# Davydov splitting and the oriented-gas polarisation ratio

In a crystal with two symmetry-related molecules per unit cell, one non-degenerate molecular transition gives two exciton levels at zero wave vector, the Davydov components. Their separation is set by the transfer of excitation between the two sublattices. Their polarisations and relative strengths are set by the orientation of the molecules.

## Premises and conventions

**P1. Lattice.** The space group is $P2_1/a$ with unique axis $b$. The Cartesian axis $x$ lies along $\mathbf a$, $y$ along $\mathbf b$, and $z$ along the direction $c'$ perpendicular to both, so that the $xz$ plane is the $ac$ plane. There are $N$ cells with lattice vectors $\mathbf R_n$ and periodic boundary conditions. Each cell holds two identical molecules, $\alpha=1,2$, of fixed position and orientation. They sit on inversion centres at $\mathbf R_{n1}=\mathbf R_n$ and $\mathbf R_{n2}=\mathbf R_n+\boldsymbol\tau$. The twofold screw operation

$$\hat S:\ \mathbf r\mapsto C\mathbf r+\boldsymbol\tau,\qquad C=\mathrm{diag}(-1,1,-1),\qquad \boldsymbol\tau=\tfrac12(\mathbf a+\mathbf b)\tag{1}$$

interchanges the two sublattices. Single indices $p=(n,\alpha)$ and $q=(m,\beta)$ label molecules.

**P2. Molecules.** Each molecule has an even ground state $g$ and one odd excited state $e$, separated by the energy $E_0$. Both are non-degenerate and have real, normalised wavefunctions, and they may be individual vibronic levels. All other molecular states are left out, so there is no interband mixing.

**P3. Interaction.** The molecules interact through real pair potentials $V_{pq}$ that have the symmetry of the crystal. They exchange no electrons, and products of molecular states form an orthonormal basis. Matrix elements that change the number of excited molecules are dropped (the Heitler–London approximation).

**P4. Convergence.** The lattice sums in (2) and (3) below converge absolutely, so their values do not depend on the order of summation.

**P5. Light.** A weak electric field with real unit polarisation vector $\mathbf u$ acts equally on all molecules (the long-wavelength limit). It couples to the total electric dipole and is treated in first order.

**P6. Phases.** The states of all molecules on sublattice 1 are translated copies of one another. The states on sublattice 2 are their images under $\hat S$.

The transition dipole of a molecule on sublattice $\alpha$ is $\boldsymbol\mu_\alpha=\langle e|\hat{\boldsymbol\mu}|g\rangle$. For sublattice 1 it is written $\boldsymbol\mu_1=\mu\,(l_a,l_b,l_{c'})$, with direction cosines obeying $l_a^2+l_b^2+l_{c'}^2=1$. The angle between $\boldsymbol\mu_1$ and $\mathbf b$ is $\theta$, so $l_b=\cos\theta$.

The site shift and the excitation-transfer integral are

$$D_\alpha=\sum_{q\ne p}\Big[\langle e_pg_q|V_{pq}|e_pg_q\rangle-\langle g_pg_q|V_{pq}|g_pg_q\rangle\Big],\qquad J_{\alpha\beta}(\mathbf r)=\langle e_pg_q|V_{pq}|g_pe_q\rangle,\tag{2}$$

where $\mathbf r=\mathbf R_q-\mathbf R_p$. The transfer integrals enter through the sums

$$L_{\alpha\beta}(\mathbf k)=\sum_{\mathbf r\neq 0}J_{\alpha\beta}(\mathbf r)\,e^{i\mathbf k\cdot\mathbf r},\tag{3}$$

in which $\mathbf r$ runs over the vectors from one molecule of sublattice $\alpha$ to all other molecules of sublattice $\beta$.

## Result

Under P1–P6 the following statements hold.

**Energies.** The two site shifts are equal, $D_1=D_2=D$. Light excites states with $\mathbf k=0$, and the two such states have the excitation energies

$$E_\pm=E_0+D+L_{11}(0)\pm L_{12}(0).\tag{4}$$

The Davydov splitting is $\Delta E=|E_+-E_-|=2|L_{12}(0)|$.

**Moments.** The transition moments of the crystal are $\sqrt N\,\mathbf m_\pm$, where

$$\mathbf m_\pm=\frac{\boldsymbol\mu_1\pm\boldsymbol\mu_2}{\sqrt2},\qquad \mathbf m_+\cdot\mathbf m_-=0.\tag{5}$$

The first lies along $b$ and the second in the $ac$ plane:

$$\mathbf m_+=\sqrt2\,\mu\,(0,\,l_b,\,0),\qquad \mathbf m_-=\sqrt2\,\mu\,(l_a,\,0,\,l_{c'}).\tag{6}$$

The two states belong to the representations $A_u$ and $B_u$, respectively, of the factor group $C_{2h}$.

**Polarisation ratio.** For $l_b^2<1$ the dipole strengths $|\mathbf m_\pm|^2$ are in the ratio

$$P_{b/ac}=\frac{|\mathbf m_+|^2}{|\mathbf m_-|^2}=\frac{\cos^2\theta}{1-\cos^2\theta}.\tag{7}$$

If a field along $b$ is compared with a field along $a$, and $l_a\neq0$, the ratio of strengths is

$$P_{b/a}=\frac{l_b^2}{l_a^2}.\tag{8}$$

Both ratios are independent of the couplings. They equal those of an *oriented gas*, a set of non-interacting molecules held in the orientations they have in the crystal.

## Proof

### Step 1. The Hamiltonian in the site basis

With $h_p$ the Hamiltonian of the free molecule $p$, the crystal Hamiltonian is

$$H=\sum_p h_p+\tfrac12\sum_{p\neq q}V_{pq}.$$

By P2 and P3 the ground state is the product $|G\rangle=\prod_p|g_p\rangle$. If $\varepsilon_g$ is the ground-state energy of a free molecule, the energy of this state is

$$E_G=2N\varepsilon_g+\tfrac12\sum_{p\ne q}\langle g_pg_q|V_{pq}|g_pg_q\rangle.$$

The states with one excitation are spanned by the $2N$ products

$$|p\rangle=|e_p\rangle\prod_{q\neq p}|g_q\rangle.$$

In the diagonal element $\langle p|H|p\rangle$, the energy of molecule $p$ is raised by $E_0$. In each pair that contains $p$, the expectation value of $V_{pq}$ in $|g_pg_q\rangle$ is replaced by that in $|e_pg_q\rangle$. The remaining pairs contribute as they do to $E_G$. By the definition (2),

$$\langle p|H|p\rangle=E_G+E_0+D_\alpha.$$

For $p\neq q$, the states $|p\rangle$ and $|q\rangle$ differ on both molecules $p$ and $q$. A term of $H$ that fails to act on one of these two leaves a factor $\langle e|g\rangle=0$. The surviving term is $V_{pq}$, and its matrix element is $J_{\alpha\beta}$. Measuring energies from $E_G$ from here on,

$$\langle p|H|q\rangle=(E_0+D_\alpha)\,\delta_{pq}+(1-\delta_{pq})\,J_{\alpha\beta}(\mathbf R_q-\mathbf R_p).\tag{9}$$

By translational symmetry and P6, $D_\alpha$ is the same in every cell, and $J_{\alpha\beta}$ depends on the cells through their separation.

### Step 2. Translational symmetry

For each of the $N$ allowed wave vectors in the first Brillouin zone, define one Bloch state on each sublattice:

$$|\mathbf k,\alpha\rangle=\frac1{\sqrt N}\sum_n e^{i\mathbf k\cdot\mathbf R_{n\alpha}}\,|n\alpha\rangle.$$

The sum of a phase factor over the cells is a product of three geometric series over roots of unity. For two wave vectors in the zone it gives

$$\sum_n e^{i(\mathbf k'-\mathbf k)\cdot\mathbf R_{n\alpha}}=N\,\delta_{\mathbf k\mathbf k'},\tag{10}$$

so the Bloch states are orthonormal. In the transfer part of (9), put $\mathbf R_{m\beta}=\mathbf R_{n\alpha}+\mathbf r$. P4 allows the double sum to be rearranged, and it factorises:

$$\frac1N\sum_n e^{i(\mathbf k'-\mathbf k)\cdot\mathbf R_{n\alpha}}\sum_{\mathbf r\ne0}J_{\alpha\beta}(\mathbf r)\,e^{i\mathbf k'\cdot\mathbf r}=\delta_{\mathbf k\mathbf k'}\,L_{\alpha\beta}(\mathbf k).$$

Adding the diagonal part gives

$$\langle\mathbf k,\alpha|H|\mathbf k',\beta\rangle=\delta_{\mathbf k\mathbf k'}\big[(E_0+D_\alpha)\,\delta_{\alpha\beta}+L_{\alpha\beta}(\mathbf k)\big].\tag{11}$$

The problem of dimension $2N$ has separated into $N$ blocks of dimension 2, one for each wave vector.

### Step 3. The optical selection rule

By P5 the field couples to $\hat{\mathbf M}=\sum_q\hat{\boldsymbol\mu}_q$. In $\langle p|\hat{\mathbf M}|G\rangle$, each term with $q\ne p$ contains the factor $\langle e_p|g_p\rangle=0$, and the term $q=p$ gives $\boldsymbol\mu_\alpha$. With (10),

$$\langle\mathbf k,\alpha|\hat{\mathbf M}|G\rangle=\frac{\boldsymbol\mu_\alpha}{\sqrt N}\sum_n e^{-i\mathbf k\cdot\mathbf R_{n\alpha}}=\sqrt N\,\boldsymbol\mu_\alpha\,\delta_{\mathbf k0}.\tag{12}$$

All states with $\mathbf k\neq0$ therefore have zero transition moment. The absorption spectrum is determined by the block of (11) at $\mathbf k=0$.

### Step 4. Symmetry of the block at zero wave vector

The wavefunctions and the potentials are real, so each transfer integral is real. Since $H$ is Hermitian, $J_{12}(\mathbf r)=J_{21}(-\mathbf r)$. Summing over $\mathbf r$ shows that $L_{12}(0)=L_{21}(0)$ and that this number is real.

The matrix $C$ reverses $\mathbf a$ and $\mathbf c$ and leaves $\mathbf b$ unchanged. Applying (1) twice gives

$$\mathbf r\mapsto C^2\mathbf r+C\boldsymbol\tau+\boldsymbol\tau=\mathbf r+\mathbf b,$$

which is a lattice translation. By P6, $\hat S$ carries the states of sublattice 1 into those of sublattice 2 with no change of sign. Because $\hat S^2$ is a translation, it also carries those of sublattice 2 into those of sublattice 1 with no change of sign. Hence

$$\hat S|G\rangle=|G\rangle,\qquad \hat S|0,1\rangle=|0,2\rangle,\qquad \hat S|0,2\rangle=|0,1\rangle.\tag{13}$$

The operation $\hat S$ leaves the interaction unchanged and turns a separation $\mathbf r$ into $C\mathbf r$. It follows that $D_2=D_1=D$ and $J_{22}(C\mathbf r)=J_{11}(\mathbf r)$. As $\mathbf r$ runs over all non-zero lattice vectors, so does $C\mathbf r$, and therefore $L_{22}(0)=L_{11}(0)$. The block is

$$H(0)=\begin{pmatrix}E_c&L_{12}(0)\\L_{12}(0)&E_c\end{pmatrix},\qquad E_c=E_0+D+L_{11}(0).\tag{14}$$

### Step 5. Energies and eigenstates

The secular equation of (14) is

$$(E_c-E)^2-L_{12}(0)^2=0,$$

with roots $E=E_c\pm L_{12}(0)$. This proves (4), and the difference of the roots gives the splitting $2|L_{12}(0)|$. The terms $D$ and $L_{11}(0)$ move both levels equally and cancel in the difference.

Multiplying (14) into the columns $(1,\pm1)^{\mathsf T}$ returns the same columns times $E_\pm$. The normalised eigenstates are thus

$$|\pm\rangle=\frac{|0,1\rangle\pm|0,2\rangle}{\sqrt2}.\tag{15}$$

Their coefficients do not contain the couplings, because the two diagonal elements of (14) are equal.

By (13), $\hat S|\pm\rangle=\pm|\pm\rangle$. Inversion through the origin maps each sublattice onto itself. Since $g$ is even and $e$ is odd, it leaves $|G\rangle$ unchanged and reverses the sign of both states (15). In $C_{2h}$, the odd representation that is symmetric under the twofold operation is $A_u$, and the odd one that is antisymmetric is $B_u$. So $|+\rangle$ is $A_u$ and $|-\rangle$ is $B_u$.

### Step 6. Transition moments

Combining (12) and (15),

$$\langle\pm|\hat{\mathbf M}|G\rangle=\sqrt N\,\frac{\boldsymbol\mu_1\pm\boldsymbol\mu_2}{\sqrt2}=\sqrt N\,\mathbf m_\pm.$$

The dipole operator transforms as a vector under the rotation in $\hat S$. The translation can add no more than a constant to it, and a constant has no matrix element between the orthogonal states $e$ and $g$. With P6,

$$\boldsymbol\mu_2=C\boldsymbol\mu_1=\mu\,(-l_a,\,l_b,\,-l_{c'}).\tag{16}$$

The two molecular moments have equal length, so

$$\mathbf m_+\cdot\mathbf m_-=\tfrac12\big(|\boldsymbol\mu_1|^2-|\boldsymbol\mu_2|^2\big)=0,$$

which completes (5). In the sum $\boldsymbol\mu_1+\boldsymbol\mu_2$ the $x$ and $z$ components cancel and the $y$ component doubles. In the difference the $y$ component cancels and the other two double. Division by $\sqrt2$ gives (6).

### Step 7. Strengths and the oriented gas

By Fermi's golden rule, which applies under P5, the rate of excitation of a component is proportional to the squared projection of its moment on the field. The strength per cell is defined as $s_\pm(\mathbf u)=(\mathbf u\cdot\mathbf m_\pm)^2$. From (6),

$$s_+(\mathbf u)=2\mu^2\,l_b^2\,u_y^2,\qquad s_-(\mathbf u)=2\mu^2\,(l_au_x+l_{c'}u_z)^2.\tag{17}$$

Each strength is greatest when the field is parallel to the corresponding moment. The greatest values are the dipole strengths

$$|\mathbf m_+|^2=2\mu^2\cos^2\theta,\qquad |\mathbf m_-|^2=2\mu^2(l_a^2+l_{c'}^2)=2\mu^2(1-\cos^2\theta).\tag{18}$$

Their quotient is (7), and their sum is $2\mu^2$, the dipole strength of two free molecules.

A field along $b$ excites $|+\rangle$ with strength $2\mu^2l_b^2$ and does not excite $|-\rangle$. A field along $a$ excites $|-\rangle$ with strength $2\mu^2l_a^2$ and does not excite $|+\rangle$. The quotient of these strengths is (8). Since $l_a^2\le1-l_b^2$, it follows that $P_{b/a}\ge P_{b/ac}$: a field along $a$ misses the $c'$ component of $\mathbf m_-$.

In the oriented gas each molecule absorbs independently, and the strength per cell is $(\mathbf u\cdot\boldsymbol\mu_1)^2+(\mathbf u\cdot\boldsymbol\mu_2)^2$. In the crystal, (5) gives

$$s_\pm(\mathbf u)=\tfrac12\big[(\mathbf u\cdot\boldsymbol\mu_1)^2+(\mathbf u\cdot\boldsymbol\mu_2)^2\big]\pm(\mathbf u\cdot\boldsymbol\mu_1)(\mathbf u\cdot\boldsymbol\mu_2).$$

The cross terms cancel on addition:

$$s_+(\mathbf u)+s_-(\mathbf u)=(\mathbf u\cdot\boldsymbol\mu_1)^2+(\mathbf u\cdot\boldsymbol\mu_2)^2.\tag{19}$$

For every polarisation, the total strength of the crystal equals that of the oriented gas. For a field along $b$ the whole of it lies at $E_+$, and for a field in the $ac$ plane the whole of it lies at $E_-$. The ratios (7) and (8) are therefore those of the oriented gas. This completes the proof.

## Consequences

**Order of the components.** In the convention P6, the $b$-polarised level lies above the $ac$-polarised level when $L_{12}(0)>0$. Reversing the sign of $e$ on sublattice 2 reverses both $L_{12}(0)$ and $\boldsymbol\mu_2$. This exchanges the labels $+$ and $-$ in (4) and (5) together, so the energy that belongs to each polarisation is unchanged.

**Oscillator strengths.** An oscillator strength is proportional to the transition energy times the dipole strength. The ratio for the two components is therefore

$$\frac{f_b}{f_{ac}}=\frac{E_+}{E_-}\,P_{b/ac}.\tag{20}$$

**Centre of gravity.** Weighting the energies (4) with the dipole strengths (18) gives

$$\bar E=E_+\cos^2\theta+E_-\sin^2\theta=E_c+L_{12}(0)\cos2\theta.\tag{21}$$

The centre of gravity is displaced from the midpoint $E_c$ towards the stronger component.

**The role of P2.** Let a second real, odd excited state $e'$ with transition dipole $\boldsymbol\nu$ on sublattice 1 be admitted, and form states $|\pm'\rangle$ from it as in (15). Since $H$ commutes with $\hat S$, states with opposite eigenvalues of $\hat S$ do not mix, and the problem at $\mathbf k=0$ separates into two blocks of dimension 2.

Let $W_\pm=\langle\pm|H|\pm'\rangle$, and let $\delta_\pm>0$ be the amount by which the diagonal element of $|\pm'\rangle$ exceeds that of $|\pm\rangle$. The lower eigenstate of each block is $\cos\chi_\pm|\pm\rangle+\sin\chi_\pm|\pm'\rangle$ with $|\chi_\pm|<\pi/4$. Its matrix element with the orthogonal combination is $W_\pm\cos2\chi_\pm+\tfrac12\delta_\pm\sin2\chi_\pm$, and this must vanish, so

$$\tan2\chi_\pm=-\frac{2W_\pm}{\delta_\pm}.$$

Applying (6) to each molecular transition shows that the moments still lie along $b$ and in the $ac$ plane. Their ratio of dipole strengths becomes

$$P'_{b/ac}=\frac{(\mu l_b\cos\chi_++\nu_y\sin\chi_+)^2}{(\mu l_a\cos\chi_-+\nu_x\sin\chi_-)^2+(\mu l_{c'}\cos\chi_-+\nu_z\sin\chi_-)^2}.$$

This depends on the couplings and reduces to (7) when $W_\pm=0$. The division into a $b$ and an $ac$ component thus follows from symmetry, whereas the oriented-gas ratio also rests on the absence of interband mixing.

## Numerical illustration

The example is a model of the 0–0 band of the first singlet transition in a crystal of the anthracene kind. All its parameters are assumed, and the results belong to the model and are not data for anthracene.

### Couplings

The transfer integrals are taken to be those of point transition dipoles in vacuum:

$$J_{\alpha\beta}(\mathbf r)=\frac{1}{4\pi\varepsilon_0r^3}\left[\boldsymbol\mu_\alpha\cdot\boldsymbol\mu_\beta-\frac{3(\boldsymbol\mu_\alpha\cdot\mathbf r)(\boldsymbol\mu_\beta\cdot\mathbf r)}{r^2}\right].\tag{22}$$

Summed over a three-dimensional lattice, the magnitude of (22) behaves as $\int r^2\,dr/r^3$ and diverges logarithmically. To satisfy P4, the model keeps (22) for six neighbours in the same $ab$ layer and sets all other transfer integrals to zero.

Four of these neighbours belong to the other sublattice. They lie at $\mathbf r=\tfrac12(\sigma a,\,\sigma'b,\,0)$ with $\sigma,\sigma'=\pm1$, all at the distance $\rho=\tfrac12\sqrt{a^2+b^2}$. From (16), $\boldsymbol\mu_1\cdot\boldsymbol\mu_2=\mu^2(2l_b^2-1)$ and

$$(\boldsymbol\mu_1\cdot\mathbf r)(\boldsymbol\mu_2\cdot\mathbf r)=\tfrac14\mu^2(\sigma al_a+\sigma'bl_b)(-\sigma al_a+\sigma'bl_b)=\tfrac14\mu^2(b^2l_b^2-a^2l_a^2).$$

The signs $\sigma$ and $\sigma'$ have dropped out, so the four transfer integrals are equal, and

$$L_{12}(0)=\frac{4\mu^2\kappa}{4\pi\varepsilon_0\rho^3},\qquad \kappa=2l_b^2-1-\frac{3(b^2l_b^2-a^2l_a^2)}{a^2+b^2}.\tag{23}$$

The other two neighbours lie on the same sublattice at $\pm\mathbf b$ and give

$$L_{11}(0)=\frac{2\mu^2(1-3l_b^2)}{4\pi\varepsilon_0b^3}.\tag{24}$$

The states $g$ and $e$ are the vibrationless levels of the two electronic states. The model has one totally symmetric harmonic mode, with the same frequency in both states and a displacement $\sqrt{2S}$ in its dimensionless coordinate $Q$, where $S$ is the Huang–Rhys factor. In the Condon approximation, $\mu$ is the electronic moment $\mu_{\rm el}$ times the vibrational overlap:

$$\mu=\frac{\mu_{\rm el}}{\sqrt\pi}\int_{-\infty}^{\infty}e^{-Q^2/2}\,e^{-(Q-\sqrt{2S})^2/2}\,dQ=\mu_{\rm el}\,e^{-S/2}.\tag{25}$$

By (23), the splitting of the 0–0 band carries the Franck–Condon factor $e^{-S}$. This factor cancels in the ratios (7) and (8).

### Parameters and results

Energies are quoted as wavenumbers, that is, divided by $hc$. The assumed molecular 0–0 energy is $E_0$ = 26000 cm⁻¹ and the assumed site shift is $D$ = −500 cm⁻¹. The assumed cell edges are $a$ = 8.5 Å and $b$ = 6 Å. The assumed electronic moment is 3 debye, with an assumed $S$ = 1.

The moment makes an assumed angle $\theta$ = 30° with $b$, and its projection on the $ac$ plane makes an assumed angle $\varphi$ = 15° with $a$. Then $l_a=\sin\theta\cos\varphi$ = 0.483, $l_b$ = 0.866 and $l_{c'}=\sin\theta\sin\varphi$ = 0.129.

Equation (25) gives $\mu$ = 1.82 debye. The neighbours on the other sublattice lie at $\rho$ = 5.20 Å, and their orientation factor is $\kappa$ = 0.219. Each contributes a transfer integral of 25.9 cm⁻¹. Equations (23) and (24) give $L_{12}(0)$ = 103.6 cm⁻¹ and $L_{11}(0)$ = -192.9 cm⁻¹. The two components follow from (4) and (18):

| Component | Polarisation | Energy (cm⁻¹) | Dipole strength per cell (debye²) |
|---|---|---|---|
| $A_u$ (+) | along $b$ | 25411 | 4.97 |
| $B_u$ (−) | in the $ac$ plane | 25203 | 1.66 |

The Davydov splitting of the model is $\Delta E$ = 207 cm⁻¹. Since $L_{12}(0)$ is positive, the $b$-polarised component is the upper one. It is also the stronger one, and by (21) the centre of gravity lies 51.8 cm⁻¹ above the midpoint of the doublet.

The gap between the two levels almost closes when the moment lies along $b$, where $\kappa$ is nearly zero for these cell edges, and widens to 822 cm⁻¹ as the moment turns into the $ac$ plane. The figure shows the energies $E_\pm$ of (4), their midpoint $E_c$ and the centre of gravity (21) against $\theta$, with $\varphi$ = 15° and the other parameters held at their assumed values. As the dipole strength passes from the $b$ component to the $ac$ component, $\bar E$ moves from the upper level to the lower one, crossing the midpoint where the two strengths are equal.

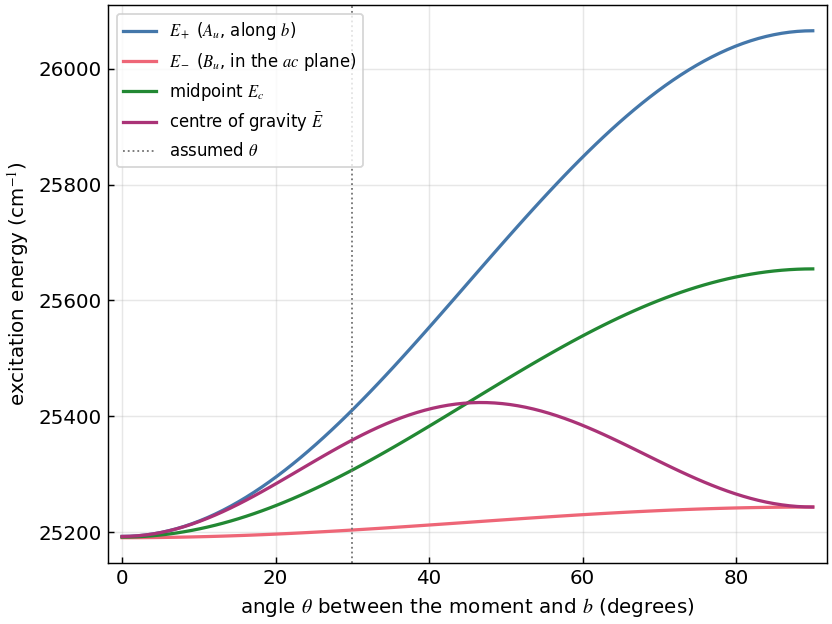

The oriented-gas ratio (7) is $P_{b/ac}$ = 3, and the ratio of oscillator strengths (20) is 3.02. For fields along $b$ and along $a$, equation (8) gives $P_{b/a}$ = 3.22.